# Intensity borrowing and interference between two mixed levels

## Problem

Two coupled upper levels of a molecule are reached by electric-dipole absorption from one common lower level.

- **(a)** Find the eigenstates and their energies.
- **(b)** Derive the strengths of the two lines, their sum and their centre of gravity.
- **(c)** For a dark perturber, find the strength ratio of the extra line to the main line, and recover the coupling from the spectrum.
- **(d)** For two bright states, find the condition under which one line vanishes.
- **(e)** Evaluate the results for a model of a CO A–X band with a triplet perturber.

## Premises and conventions

**P1. Two isolated upper levels.** The molecule is in no static field, and nuclear spin is left out. The Hamiltonian $H$ then commutes with the total angular momentum and with parity. It couples states of equal $J$, $M$ and parity, with matrix elements independent of $M$. Two such orthonormal basis states, $|1\rangle$ and $|2\rangle$, are kept, and their couplings to all other states are omitted. In this basis

$$H=\begin{pmatrix}E_1&V\\ V&E_2\end{pmatrix},\qquad V\neq0 .$$

All energies are divided by $hc$ and expressed as wavenumbers.

**P2. One lower level.** Both lines start from the same unperturbed level $|g\rangle$ of energy $E_g$.

**P3. Transition moments.** The moments $\mu_i=\langle i\|\hat\mu\|g\rangle$, $i=1,2$, are reduced matrix elements of the dipole operator, and they include the electronic, vibrational and rotational factors. Because both upper states have the same $J$, the Wigner–Eckart theorem gives them the same dependence on $M$ and on polarisation. The line strength of an upper state $|u\rangle$, summed over magnetic sublevels and polarisations, is defined as $I=|\langle u\|\hat\mu\|g\rangle|^2$. A state is called bright if its moment is nonzero and dark if its moment is zero.

**P4. Real matrix elements.** The quantities $V$, $\mu_1$ and $\mu_2$ are taken to be real. The states are numbered so that $|\mu_2|\le|\mu_1|$, with $\mu_1\neq0$, and $|2\rangle$ is called the perturber. The sign of $|2\rangle$ is chosen to make $V>0$, and the sign of $|g\rangle$ to make $\mu_1>0$. The sign of $\mu_2$ is then no longer free.

**P5. Weak absorption.** The light acts in first order, the sample is isotropic and optically thin, the upper levels are empty, and the two lines are resolved. By Fermi's golden rule, the absorption coefficient integrated over a line at wavenumber $\tilde\nu$ is then $K\tilde\nu I$. The factor $K$ contains the population and degeneracy of $|g\rangle$ and is the same for both lines. Strength ratios are therefore obtained from area ratios by dividing each area by its wavenumber.

## (a) Eigenstates and energies

**Step 1. Rotate the basis.** Define the mean energy, the detuning and a positive quantity $\Omega$ by

$$\bar E=\frac{E_1+E_2}{2},\qquad \Delta=E_1-E_2,\qquad \Omega=\sqrt{\Delta^2+4{V}^2}.$$

A real symmetric matrix has real orthonormal eigenvectors, so they can be written with one mixing angle $\theta$:

$$|+\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad |-\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle. \tag{1}$$

**Step 2. Remove the off-diagonal element.** Inserting (1) gives

$$\langle-|H|+\rangle=(E_2-E_1)\sin\theta\cos\theta+V(\cos^2\theta-\sin^2\theta)=V\cos2\theta-\frac{\Delta}{2}\sin2\theta. \tag{2}$$

This element is zero for the choice

$$\cos2\theta=\frac{\Delta}{\Omega},\qquad \sin2\theta=\frac{2{V}}{\Omega}. \tag{3}$$

Since $V>0$, the angle can be taken in the interval $0<\theta<\pi/2$. Dividing the two equations and using $2\cot2\theta=\cot\theta-\tan\theta$ gives

$$\Delta=2{V}\cot2\theta=V(\cot\theta-\tan\theta). \tag{4}$$

At fixed $V$, the angle thus falls monotonically from $\pi/2$ to $0$ as $\Delta$ runs from $-\infty$ to $+\infty$. It equals $\pi/4$ at the crossing $\Delta=0$.

**Step 3. Evaluate the diagonal elements.** For the state $|+\rangle$,

$$E_+=E_1\cos^2\theta+E_2\sin^2\theta+2{V}\sin\theta\cos\theta=\bar E+\frac{\Delta}{2}\cos2\theta+V\sin2\theta .$$

By (3), the last two terms add to $(\Delta^2+4{V}^2)/(2\Omega)=\Omega/2$. The trace is unchanged by the rotation, so $E_++E_-=2\bar E$ and

$$E_\pm=\bar E\pm\frac{\Omega}{2}. \tag{5}$$

The choice (3) therefore makes $|+\rangle$ the upper eigenstate for either sign of $\Delta$. The lines lie at $\tilde\nu_\pm=E_\pm-E_g$. Their separation is $\Omega$, which has its minimum $2{V}$ at the crossing.

**Step 4. Name the lines.** The *main* line ends on the eigenstate with the larger weight of $|1\rangle$, and the *extra* line ends on the other. The weights of $|1\rangle$ in $|+\rangle$ and $|-\rangle$ are $\cos^2\theta$ and $\sin^2\theta$, and their difference is $\Delta/\Omega$. The main line is thus the upper line for $\Delta>0$ and the lower line for $\Delta<0$. At $\Delta=0$ the weights are equal and either name may be given to either line.

## (b) Line strengths and sum rules

**Step 5. Add the amplitudes, then square.** The transition moment is linear in the upper state, so (1) gives

$$\mu_+=\mu_1\cos\theta+\mu_2\sin\theta,\qquad \mu_-=\mu_2\cos\theta-\mu_1\sin\theta .$$

By P3 and P4 the line strengths are

$$\boxed{I_+=(\mu_1\cos\theta+\mu_2\sin\theta)^2,\qquad I_-=(\mu_2\cos\theta-\mu_1\sin\theta)^2.} \tag{6}$$

**Step 6. Separate the interference term.** Expanding the squares,

$$\begin{aligned}I_+&=\mu_1^2\cos^2\theta+\mu_2^2\sin^2\theta+\mu_1\mu_2\sin2\theta,\\ I_-&=\mu_1^2\sin^2\theta+\mu_2^2\cos^2\theta-\mu_1\mu_2\sin2\theta.\end{aligned} \tag{7}$$

The first two terms of each line share out the basis strengths according to the weights in (1). The third term is the interference of the two amplitudes, and it enters the two lines with opposite signs. On adding the lines it cancels, and $\cos^2\theta+\sin^2\theta=1$ leaves

$$\boxed{I_++I_-=\mu_1^2+\mu_2^2.} \tag{8}$$

The total strength is independent of the coupling and of the detuning: what one line gains, the other loses.

**Step 7. Eliminate the angle.** Put $\cos^2\theta=(1+\cos2\theta)/2$ and $\sin^2\theta=(1-\cos2\theta)/2$ in (7) and use (3):

$$I_\pm=\frac{\mu_1^2+\mu_2^2}{2}\pm\frac{\Delta(\mu_1^2-\mu_2^2)+4{V}\mu_1\mu_2}{2\Omega}. \tag{9}$$

Reversing the sign of any one of $|1\rangle$, $|2\rangle$ and $|g\rangle$ reverses two of the three factors in $V\mu_1\mu_2$. This product, and with it (9), is therefore independent of the sign conventions. Interference strengthens the upper line if $V\mu_1\mu_2>0$ and the lower line if $V\mu_1\mu_2<0$.

**Step 8. Find the centre of gravity.** From (5),

$$I_+E_++I_-E_-=\bar E\,(I_++I_-)+\frac{\Omega}{2}(I_+-I_-).$$

Insert (8) and (9), use $\bar E+\Delta/2=E_1$ and $\bar E-\Delta/2=E_2$, and divide by the total strength:

$$\frac{I_+E_++I_-E_-}{I_++I_-}=\frac{\mu_1^2E_1+\mu_2^2E_2+2{V}\mu_1\mu_2}{\mu_1^2+\mu_2^2}. \tag{10}$$

## (c) Dark perturber

**Step 9. Set $\mu_2=0$.** The interference term disappears, and (6) becomes

$$I_+=\mu_1^2\cos^2\theta,\qquad I_-=\mu_1^2\sin^2\theta .$$

Each line has the strength $\mu_1^2$ multiplied by the weight of $|1\rangle$ in its upper state. The whole strength of the extra line is thus borrowed from the main line. With the assignment of Step 4, the ratio $r=I_{\rm extra}/I_{\rm main}$ is

$$\boxed{r=\tan^2\theta\quad(\Delta\ge0),\qquad r=\cot^2\theta\quad(\Delta\le0).} \tag{11}$$

Both cases read $r=\tan^2\theta_s$, where $\theta_s=\min(\theta,\pi/2-\theta)$ is the angle between $|1\rangle$ and the upper state of the main line. As $\theta_s\le\pi/4$, the extra line of a dark perturber cannot be stronger than the main line.

**Step 10. Express the ratio through the energies.** By (3), $\cos2\theta_s=|\Delta|/\Omega$ and $\sin2\theta_s=2{V}/\Omega$. The identity $\tan^2\theta_s=(1-\cos2\theta_s)/(1+\cos2\theta_s)$ and the relation $\Omega^2-\Delta^2=4{V}^2$ give

$$r=\frac{\Omega-|\Delta|}{\Omega+|\Delta|}=\left(\frac{2{V}}{\Omega+|\Delta|}\right)^2. \tag{12}$$

The ratio equals 1 at the crossing, is even in $\Delta$, and falls monotonically with $|\Delta|$. For $|\Delta|/V\to\infty$ one has $\Omega/|\Delta|\to1$, so that $r$ approaches $V^2/\Delta^2$ asymptotically.

**Step 11. Invert.** With $\tan\theta_s=\sqrt r$, the double-angle formulas give $\cos2\theta_s=(1-r)/(1+r)$ and $\sin2\theta_s=2\sqrt r/(1+r)$. Hence

$$V=\frac{\Omega\sqrt r}{1+r},\qquad |\Delta|=\Omega\,\frac{1-r}{1+r}. \tag{13}$$

The detuning is positive if the stronger line is the upper one. For $\mu_2=0$ the right side of (10) equals $E_1$, so the centre of gravity of the pair lies at the unperturbed line position $E_1-E_g$. The two positions and the strength ratio thus determine $E_1-E_g$, $E_2-E_g$ and $V$.

## (d) Two bright states

**Step 12. Set an amplitude to zero.** Let $\mu_2\neq0$. Since $\cos\theta>0$, each amplitude in (6) can be divided by $\cos\theta$, which gives

$$\boxed{I_-=0\iff\tan\theta=\frac{\mu_2}{\mu_1},\qquad I_+=0\iff\tan\theta=-\frac{\mu_1}{\mu_2}.} \tag{14}$$

Because $\tan\theta>0$, the sign of $\mu_2$ selects one of the two conditions. The lower line can vanish if $V\mu_1\mu_2>0$, and the upper line if $V\mu_1\mu_2<0$. By (8), the surviving line then carries the total strength $\mu_1^2+\mu_2^2$.

**Step 13. Locate the zero.** Either value of $\tan\theta$ in (14) gives $\cot\theta-\tan\theta=\mu_1/\mu_2-\mu_2/\mu_1$. By (4), the zero therefore lies at

$$\Delta_0=V\,\frac{\mu_1^2-\mu_2^2}{\mu_1\mu_2}. \tag{15}$$

For $|\mu_2|=\mu_1$ it lies at the crossing. For $|\mu_2|<\mu_1$, the detuning $\Delta_0$ has the sign of $\mu_2$. The lower line then vanishes at a positive detuning, or the upper line at a negative one, and by Step 4 the missing line is the extra line in both cases.

**Step 14. Locate the point of equal strengths.** For $|\mu_2|<\mu_1$, equation (9) can be written as

$$I_+-I_-=\frac{(\mu_1^2-\mu_2^2)(\Delta-\Delta_{\rm eq})}{\Omega},\qquad \Delta_{\rm eq}=-\frac{4{V}\mu_1\mu_2}{\mu_1^2-\mu_2^2}. \tag{16}$$

The lines are equally strong at $\Delta_{\rm eq}$. Since $\Delta_0\Delta_{\rm eq}=-4{V}^2$, this point and the zero lie on opposite sides of the crossing. Between $\Delta_{\rm eq}$ and $0$, the difference $I_+-I_-$ and the detuning have opposite signs, so the extra line is stronger than the main line there.

**Step 15. Introduce bright and dark combinations.** Write $\mu_1=\mu\cos\varphi$ and $\mu_2=\mu\sin\varphi$, with $\mu^2=\mu_1^2+\mu_2^2$ and $|\varphi|\le\pi/4$. The addition theorems turn (6) into

$$I_+=\mu^2\cos^2(\theta-\varphi),\qquad I_-=\mu^2\sin^2(\theta-\varphi). \tag{17}$$

The combination $|b\rangle=\cos\varphi\,|1\rangle+\sin\varphi\,|2\rangle$ has the moment $\mu$, and the orthogonal combination $|d\rangle=-\sin\varphi\,|1\rangle+\cos\varphi\,|2\rangle$ has the moment zero. Their coupling follows from (2) with $\varphi$ in place of $\theta$:

$$\langle d|H|b\rangle=V\cos2\varphi-\frac{\Delta}{2}\sin2\varphi=\frac{\Omega}{2}\sin2(\theta-\varphi).$$

It is zero at $\Delta=2{V}\cot2\varphi=\Delta_0$. A line therefore vanishes when the dark combination is itself an eigenstate.

If the ratio $r$ from (17) is inserted in the dark-perturber formula (13), the result is an apparent coupling

$$V_{\rm app}=\frac{\Omega\sqrt r}{1+r}=\frac{\Omega}{2}\,|\sin2(\theta-\varphi)|=\left|V\cos2\varphi-\frac{\Delta}{2}\sin2\varphi\right|. \tag{18}$$

This is the magnitude of the coupling between $|b\rangle$ and $|d\rangle$. At fixed $V$ and $\varphi\neq0$ it changes with the detuning, whereas for a dark perturber it equals $V$ at every detuning.

Equations (1) to (10) hold under P1 to P5. In addition, (11) to (13) require $\mu_2=0$, (14) and (15) require $\mu_2\neq0$, and (16) requires $|\mu_2|<\mu_1$.

## (e) Numerical illustration: a model CO A–X band with a triplet perturber

**Model.** The lower level is assigned to a $^1\Sigma^+$ state (X) and $|1\rangle$ to a $^1\Pi$ state (A). The state $|2\rangle$ is one fine-structure component of a triplet, with the same $J$ and parity as $|1\rangle$. The coupling $V$ is their spin–orbit matrix element, including the vibrational overlap. We treat Q-branch lines, for which the lower and upper levels have the same $J$, and take

$$E_g=B_gJ(J+1),\qquad E_1=T_1+B_1J(J+1),\qquad E_2=T_2+B_2J(J+1).$$

All the following parameters are assumed, so the results belong to the model and are not data for CO.

| Parameter | Assumed value |
|---|---|
| $T_1$ | 65000 cm⁻¹ |
| $T_2-T_1$ | 40 cm⁻¹ |
| $B_g$ | 1.9 cm⁻¹ |
| $B_1$ | 1.6 cm⁻¹ |
| $B_2$ | 1.25 cm⁻¹ |
| $V$, independent of $J$ | 4 cm⁻¹ |

The detuning

$$\Delta(J)=-(T_2-T_1)+(B_1-B_2)J(J+1)$$

increases with $J$. With $J$ treated as continuous, it passes through zero at $J=$ 10.20. The main line is therefore the lower line for $J\le10$ and the upper line for $J\ge11$. Strengths are given in units of $\mu_1^2$ at the same $J$, which removes the rotational factor of the unperturbed line.

**Pure triplet perturber.** The dipole operator does not act on spin, and spin functions of different total spin are orthogonal. A pure triplet thus has $\mu_2=0$ with the singlet lower level, and part (c) applies.

| $J$ | $\Delta$ (cm⁻¹) | $\Omega$ (cm⁻¹) | $\theta$ (degrees) | $I_+/\mu_1^2$ | $I_-/\mu_1^2$ | $r$ |
|---|---|---|---|---|---|---|
| 6 | -25.3 | 26.53 | 81.23 | 0.0233 | 0.9767 | 0.0238 |
| 8 | -14.8 | 16.82 | 75.80 | 0.0601 | 0.9399 | 0.0640 |
| 10 | -1.5 | 8.14 | 50.31 | 0.4079 | 0.5921 | 0.689 |
| 11 | 6.2 | 10.12 | 26.11 | 0.8063 | 0.1937 | 0.240 |
| 12 | 14.6 | 16.65 | 14.36 | 0.9385 | 0.0615 | 0.0655 |
| 14 | 33.5 | 34.44 | 6.72 | 0.9863 | 0.0137 | 0.0139 |

The ratio is largest at $J=10$, the level nearest the crossing. For Q(12), equation (5) puts the main line at 64954.22 cm⁻¹ and the extra line at 64937.58 cm⁻¹. Their centre of gravity is the unperturbed position, 64953.20 cm⁻¹. Inserting $\Omega$ and $r$ of this pair in (13) returns $V=$ 4.00 cm⁻¹ and $|\Delta|=$ 14.6 cm⁻¹.

**Perturber with a moment of its own.** Keep the same energies and coupling, but let the basis state $|2\rangle$ contain a fixed admixture of singlet states other than $|1\rangle$. Represent it by an assumed, $J$-independent ratio $\mu_2/\mu_1=$ 0.25, for which $\varphi=$ 14.04 degrees. The line positions and mixing angles are unchanged, and (6) gives the following strengths.

| $J$ | Extra line | $I_+/\mu_1^2$ | $I_-/\mu_1^2$ | $r$ |
|---|---|---|---|---|
| 6 | upper | 0.1597 | 0.9028 | 0.177 |
| 8 | upper | 0.2378 | 0.8247 | 0.288 |
| 10 | upper | 0.6906 | 0.3719 | 1.86 |
| 11 | lower | 1.016 | 0.04650 | 0.0458 |
| 12 | lower | 1.062 | 3.40 × 10⁻⁵ | 3.20 × 10⁻⁵ |
| 14 | lower | 1.045 | 0.01725 | 0.0165 |

By (8), the two strengths add to 1.0625 $\mu_1^2$ at every $J$. Equation (16) gives $\Delta_{\rm eq}=$ −4.27 cm⁻¹. The detuning at $J=10$ lies between this value and zero, so the extra line of Q(10) is stronger than its main line.

Since $V\mu_1\mu_2>0$, the line that can vanish is the lower one. Equation (15) places its zero at $\Delta_0=$ 15.0 cm⁻¹, which corresponds to $J=$ 12.05. The nearest rotational level is $J=12$. For its extra line, in units of $\mu_1^2$, the two weight terms of (7) add to 0.120168 and the interference term is -0.120134. For the extra line of Q(8), on the other side of the crossing, the corresponding values are 0.1189 and 0.1189, and the interference is constructive.

Step 7 gives the strengths $I_\pm$ as functions of the detuning, and they are plotted here at $V=$ 4 cm⁻¹ for the pure triplet and for the bright perturber with $\mu_2/\mu_1=$ 0.25. For the pure triplet the lines are equally strong at $\Delta=0$, and neither vanishes at any finite detuning. For the bright perturber, interference moves the point of equal strengths to $\Delta_{\rm eq}=$ −4.27 cm⁻¹ and extinguishes the lower line at $\Delta_0=$ 15.0 cm⁻¹, where the upper line carries the total strength.

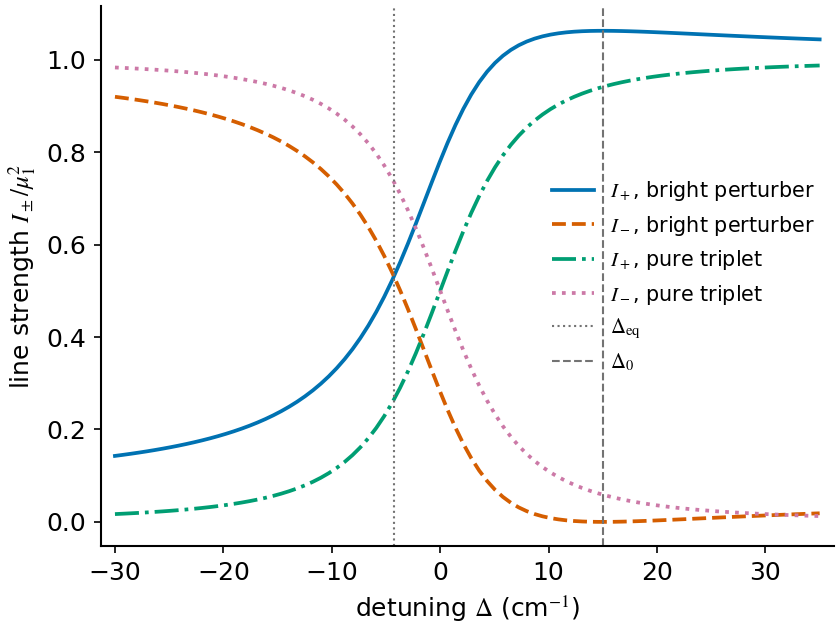

The apparent coupling (18) is accordingly 7.01 cm⁻¹ at $J=8$ and 0.0941 cm⁻¹ at $J=12$, although $V$ is 4 cm⁻¹ at both. The quotient $r(8)/r(12)$ is 0.976 for the pure triplet, where the extra lines borrow all their strength, and 9000 for the perturber with its own moment, where the two amplitudes interfere.